\section*{Radio-frequency sheaths: mean voltage, second harmonic and ion energy}

\textbf{Premises and conventions.} The discharge is one-dimensional. Electrode $a$ lies at $x=0$ and electrode $b$ at $x=L$, and $e>0$ is the elementary charge. Each sheath is homogeneous: the singly charged ions have the fixed uniform density $n$, and the electrons end at a sharp edge at distance $s(t)$ from the electrode. Between electrode and edge there are no electrons. The field is zero in the quasi-neutral bulk. The rf current in a sheath is displacement current, the current density is sinusoidal, and each sheath shrinks to zero width once per period. Sheath voltage means plasma potential minus electrode potential. Harmonic amplitudes are counted as positive. Angle brackets denote the average over one rf period, and $\theta=\omega t$.

\subsection*{Problem 1. A sheath of given width}
Find the field in the sheath at electrode $a$ and the sheath voltage when the width is $s$.

\textbf{Solution.} For $0<x<s$ the charge density is $en$, so Gauss's law gives $dE/dx=en/\varepsilon_0$. The field vanishes at the edge, $E(s)=0$. Hence
\begin{equation}
E(x)=-\frac{en}{\varepsilon_0}\,(s-x),\qquad 0\le x\le s .
\label{field}
\end{equation}
The minus sign means that the field points to the electrode and accelerates positive ions towards it. The sheath voltage is
\begin{equation}
V=-\int_0^s E\,dx=\frac{en}{\varepsilon_0}\int_0^s (s-x)\,dx=\frac{en\,s^2}{2\varepsilon_0}.
\label{vs}
\end{equation}
The voltage is quadratic in the width. This is the source of the second harmonic found below.

\subsection*{Problem 2. Motion of the electron edge}
The current density in the $+x$ direction is $J(t)=J_1\cos\omega t$. Find $s(t)$ at electrode $a$.

\textbf{Solution.} At a point inside the sheath the displacement current density follows from \eqref{field}:
\begin{equation}
J=\varepsilon_0\frac{\partial E}{\partial t}=-en\,\frac{ds}{dt}.
\end{equation}
It does not depend on $x$, as current continuity in one dimension requires. Integration of $ds/dt=-(J_1/en)\cos\omega t$ gives $s=C-s_0\sin\omega t$ with
\begin{equation}
s_0=\frac{J_1}{en\omega}.
\label{s0}
\end{equation}
The smallest width is $C-s_0$. It is zero by premise, so $C=s_0$ and
\begin{equation}
s(t)=s_0\,(1-\sin\omega t).
\label{st}
\end{equation}
The width runs between $0$ and $2s_0$, and its mean is $s_0$.

\subsection*{Problem 3. Mean voltage and harmonics of one sheath}
(a) Resolve the sheath voltage into its mean and its harmonics. (b) Compare the mean voltage with the voltage at the mean width.

\textbf{Solution.} (a) Put \eqref{st} into \eqref{vs} and define the voltage scale
\begin{equation}
A=\frac{en\,s_0^2}{\varepsilon_0}.
\end{equation}
Then
\begin{equation}
V_a=\frac{A}{2}\,(1-\sin\omega t)^2=\frac{A}{2}\left(1-2\sin\omega t+\sin^2\omega t\right).
\end{equation}
With $\sin^2\omega t=\tfrac{1}{2}(1-\cos2\omega t)$ this becomes
\begin{equation}
V_a=A\left(\frac{3}{4}-\sin\omega t-\frac{1}{4}\cos2\omega t\right).
\label{fourier}
\end{equation}
The mean voltage is therefore
\begin{equation}
\overline V=\frac{3}{4}\,A=\frac{3\,en\,s_0^2}{4\varepsilon_0}.
\label{mean}
\end{equation}
The fundamental has amplitude $A$ and the second harmonic has amplitude $A/4$. Their ratio is $1/4$, independent of density, frequency and current. The expansion ends at the second harmonic.

As a check, take $\sin\omega t=-1$, where $\cos2\omega t=-1$. Equation \eqref{fourier} gives $V_a/A=\tfrac{3}{4}+1+\tfrac{1}{4}=2$, which agrees with \eqref{vs} at the full width $2s_0$. At $\sin\omega t=1$ it gives $A(\tfrac{3}{4}-1+\tfrac{1}{4})=0$, the collapsed sheath.

(b) At the mean width $s_0$ the voltage is $A/2$. The mean voltage is larger by the factor $3/2$, because
\begin{equation}
\langle s^2\rangle=\langle s\rangle^2+s_0^2\langle\sin^2\omega t\rangle=\frac{3}{2}\,s_0^2 .
\end{equation}

\subsection*{Problem 4. Two sheaths in a symmetric discharge}
Both sheaths have the density $n$. (a) Find the voltage between the electrodes. (b) Express the mean voltage of one sheath by the amplitude $V_1$ of that voltage. (c) Obtain $s_0$ and $n$ from $V_1$ and $J_1$.

\textbf{Solution.} (a) At electrode $b$ the field points in the $+x$ direction, $E=(en/\varepsilon_0)\,[x-(L-s_b)]$. Its displacement current density is $J=en\,ds_b/dt$. The same current crosses both sheaths, so $ds_b/dt=-ds_a/dt$. Since sheath $b$ also touches zero width once per period,
\begin{equation}
s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t).
\end{equation}
The bulk is an equipotential. The potential of electrode $a$ relative to electrode $b$ is thus
\begin{equation}
V_{ab}=V_b-V_a=\frac A2\left[(1+\sin\omega t)^2-(1-\sin\omega t)^2\right]=V_1\sin\omega t,\qquad A=\frac{V_1}{2}.
\label{vab}
\end{equation}
The means and the second harmonics of the two sheaths are equal and cancel in the difference. The fundamentals have opposite signs and add.

(b) Equation \eqref{vab} gives $A=V_1/2$. With \eqref{fourier} and \eqref{mean},
\begin{equation}
\overline V=\frac{3}{8}\,V_1,\qquad V^{(1)}=\frac{1}{2}\,V_1,\qquad V^{(2)}=\frac{1}{8}\,V_1,
\label{eighths}
\end{equation}
where $V^{(1)}$ and $V^{(2)}$ are the amplitudes of the fundamental and the second harmonic of one sheath. The plasma potential relative to either electrode contains the second harmonic, although the voltage between the electrodes is sinusoidal.

The subtraction $V_{ab}=V_b-V_a$ in \eqref{vab} is plotted over one rf period, with all voltages in units of $V_1$. Each sheath voltage has a broad minimum at zero and a narrower peak at $V_1$, while their difference is a pure sine. The horizontal line marks the mean $\frac{3}{8}V_1$, which is common to both sheaths.

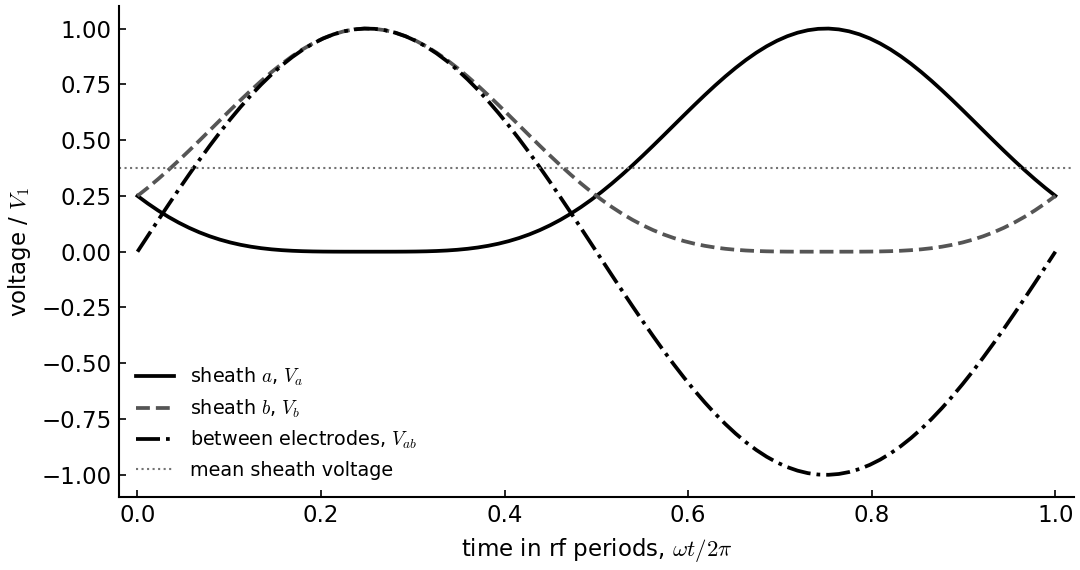

(c) Insert $en=J_1/(\omega s_0)$ from \eqref{s0} into $V_1=2en\,s_0^2/\varepsilon_0$:
\begin{equation}
s_0=\frac{\varepsilon_0\,\omega V_1}{2J_1},\qquad
n=\frac{J_1}{e\,\omega s_0}=\frac{2J_1^2}{e\,\varepsilon_0\,\omega^2V_1}.
\label{diag}
\end{equation}
This is the current relation of a capacitor with gap $2s_0$, which is the constant sum $s_a+s_b$.

\subsection*{Problem 5. An ion in the averaged field}
An ion of mass $M$ enters sheath $a$ at $x=2s_0$ with kinetic energy $W_0>0$ and crosses it without collisions. It is a test particle in the prescribed field. Find its energy at the electrode and its transit time when the force is replaced by its period average.

\textbf{Solution.} Use the coordinate $\zeta=1-x/s_0$, which grows from $-1$ at entry to $1$ at the electrode. By \eqref{field} and \eqref{st} the equation of motion is
\begin{equation}
\frac{d^2\zeta}{dt^2}=\omega_i^2\,p(\zeta,\theta),\qquad
p=\max(\zeta-\sin\theta,\,0),\qquad
\omega_i^2=\frac{e^2n}{\varepsilon_0M}.
\label{motion}
\end{equation}
The maximum expresses that the force vanishes while the ion is on the bulk side of the electron edge. Let $g(\zeta)=\langle p^2\rangle$. Then $dg/d\zeta=2\langle p\rangle$. With the scaled speed $U=(d\zeta/dt)/\omega_i$, the averaged motion obeys $U\,dU/d\zeta=\langle p\rangle$, so
\begin{equation}
U^2=u_0^2+g(\zeta),\qquad u_0^2=\frac{2W_0}{Ms_0^2\omega_i^2}=\frac{4W_0}{eV_1}.
\label{speed}
\end{equation}
The last form uses $Ms_0^2\omega_i^2=eA=eV_1/2$.

To find $g$, set $\alpha=\arcsin\zeta$. The force acts for $-\pi-\alpha<\theta<\alpha$, an interval of length $\pi+2\alpha$. Over it,
\begin{equation}
\int\sin\theta\,d\theta=-2\cos\alpha,\qquad
\int\sin^2\theta\,d\theta=\frac{\pi+2\alpha}{2}-\zeta\cos\alpha .
\end{equation}
Expanding $(\zeta-\sin\theta)^2$ and collecting terms gives
\begin{equation}
g(\zeta)=\frac{1}{2\pi}\left[\left(\zeta^2+\tfrac{1}{2}\right)(\pi+2\arcsin\zeta)+3\zeta\sqrt{1-\zeta^2}\right].
\label{g}
\end{equation}
The end values are $g(-1)=0$ and $g(1)=3/2$. The energy at the electrode is
\begin{equation}
\overline W=\frac{1}{2}\,Ms_0^2\omega_i^2\left(u_0^2+\frac{3}{2}\right)=W_0+\frac{3}{4}\,eA=W_0+e\overline V .
\label{wbar}
\end{equation}
The ion gains $e$ times the mean sheath voltage. The transit time, counted in rf periods, is
\begin{equation}
N=\frac{\omega}{2\pi\omega_i}\int_{-1}^{1}\frac{d\zeta}{\sqrt{u_0^2+g(\zeta)}} .
\label{N}
\end{equation}

\subsection*{Problem 6. Energy modulation at the electrode}
Let $\kappa=\omega_i/\omega$ be small at fixed $u_0>0$. Find the ion energy to first order in $\kappa$ as a function of the arrival phase.

\textbf{Solution.} With $u=(d\zeta/dt)/\omega_i$, equation \eqref{motion} reads
\begin{equation}
\frac{d\zeta}{d\theta}=\kappa u,\qquad \frac{du}{d\theta}=\kappa\,p(\zeta,\theta).
\end{equation}
Write $u=U+\kappa F(\zeta,\theta)$, where $F$ has zero period average and satisfies $\partial F/\partial\theta=p-\langle p\rangle$. Substitution gives
\begin{equation}
\frac{dU}{d\theta}=\kappa\langle p\rangle-\kappa^2u\,\frac{\partial F}{\partial\zeta}.
\end{equation}
To leading order the last term has zero period average. The transit lasts a phase of order $1/\kappa$, so this term changes $U$ by order $\kappa^2$. Likewise the zero-average term $\kappa^2F$ in $d\zeta/d\theta$ shifts the position by order $\kappa^2$. At entry $p=0$ throughout the period, so $F=0$ and $U=u_0$. To first order $U$ is therefore the averaged speed \eqref{speed}.

At the electrode $\zeta=1$ and $p=1-\sin\theta$. Thus $p-\langle p\rangle=-\sin\theta$ and $F=\cos\theta$. The kinetic energy $\tfrac{1}{2}Ms_0^2\omega_i^2u^2$ becomes
\begin{equation}
W=\overline W+\Delta W\cos\theta,\qquad
\Delta W=\frac{eV_1}{2}\,\frac{\omega_i}{\omega}\sqrt{\frac{3}{2}+u_0^2}.
\label{dw}
\end{equation}
The second harmonic of the sheath voltage does not enter $\Delta W$, because the field at the electrode is linear in $s$ and oscillates at the fundamental.

Suppose now that the ion flux at entry is constant in time. The arrival phase equals the entry phase plus a constant, up to terms of order $\kappa$, so to leading order it is uniformly distributed. The scaled energy $z=(W-\overline W)/\Delta W=\cos\theta$ then has the probability density
\begin{equation}
P(z)=\frac{1}{\pi\sqrt{1-z^2}},\qquad -1<z<1 .
\label{dist}
\end{equation}
It is smallest at $z=0$ and rises towards both ends. The inner half of the energy interval, $|z|<1/2$, holds
\begin{equation}
\int_{-1/2}^{1/2}P\,dz=\frac{2}{\pi}\arcsin\frac{1}{2}=\frac{1}{3}
\end{equation}
of the ions, and the two outer quarters together hold $2/3$.

\subsection*{Problem 7. N$_2^+$ bombardment in a nitriding chamber at 27 MHz}
A model nitriding chamber is a symmetric discharge that satisfies the premises above. Its made-up electrical readings are a voltage amplitude $V_1$ of 400 V between the electrodes and a current density amplitude $J_1$ of 20 mA\,cm$^{-2}$. The ions are N$_2^+$ with a mass of 28.01 amu. They enter the sheath at a constant rate with an assumed energy $W_0$ of 2 eV and do not collide in it. Find (a) the sheath width and ion density, (b) the mean and the harmonics of the sheath voltage, and (c) the energies with which the ions strike the workpiece on electrode $a$.

\textbf{Solution.} (a) Equation \eqref{diag} gives $s_0$ = 1.50 mm, so the largest sheath width is 3.00 mm. The ion density is 4.90 × 10¹⁵ m$^{-3}$.

(b) Equation \eqref{eighths} gives the components of the voltage of one sheath:

\begin{center}
\begin{tabular}{lll}
Component & Frequency (MHz) & Value (V)\\
\hline
Mean $\overline V$ & 0 & 150\\
Fundamental amplitude & 27 & 200\\
Second harmonic amplitude & 54 & 50
\end{tabular}
\end{center}

The voltage at the mean width would be $V_1/4$, or 100 V. Using it in place of the mean voltage would lower the calculated ion energy by 50 eV.

(c) The ratio $\kappa=\omega_i/\omega$ is 0.103. From \eqref{N} an ion spends 8.56 rf periods in the sheath, which is 317 ns. Equation \eqref{wbar} gives the central energy
\begin{equation}
\overline W=W_0+\frac{3}{8}\,eV_1=152\ \mathrm{eV},
\end{equation}
and \eqref{dw} gives the half-width
\begin{equation}
\Delta W=25.4\ \mathrm{eV}.
\end{equation}
To first order in $\kappa$, the N$_2^+$ ions of this model strike the workpiece with energies between 127 eV and 177 eV. By \eqref{dist} their distribution peaks at these two ends. The centre of the interval is set by the mean sheath voltage, three eighths of the voltage amplitude between the electrodes, together with the entry energy.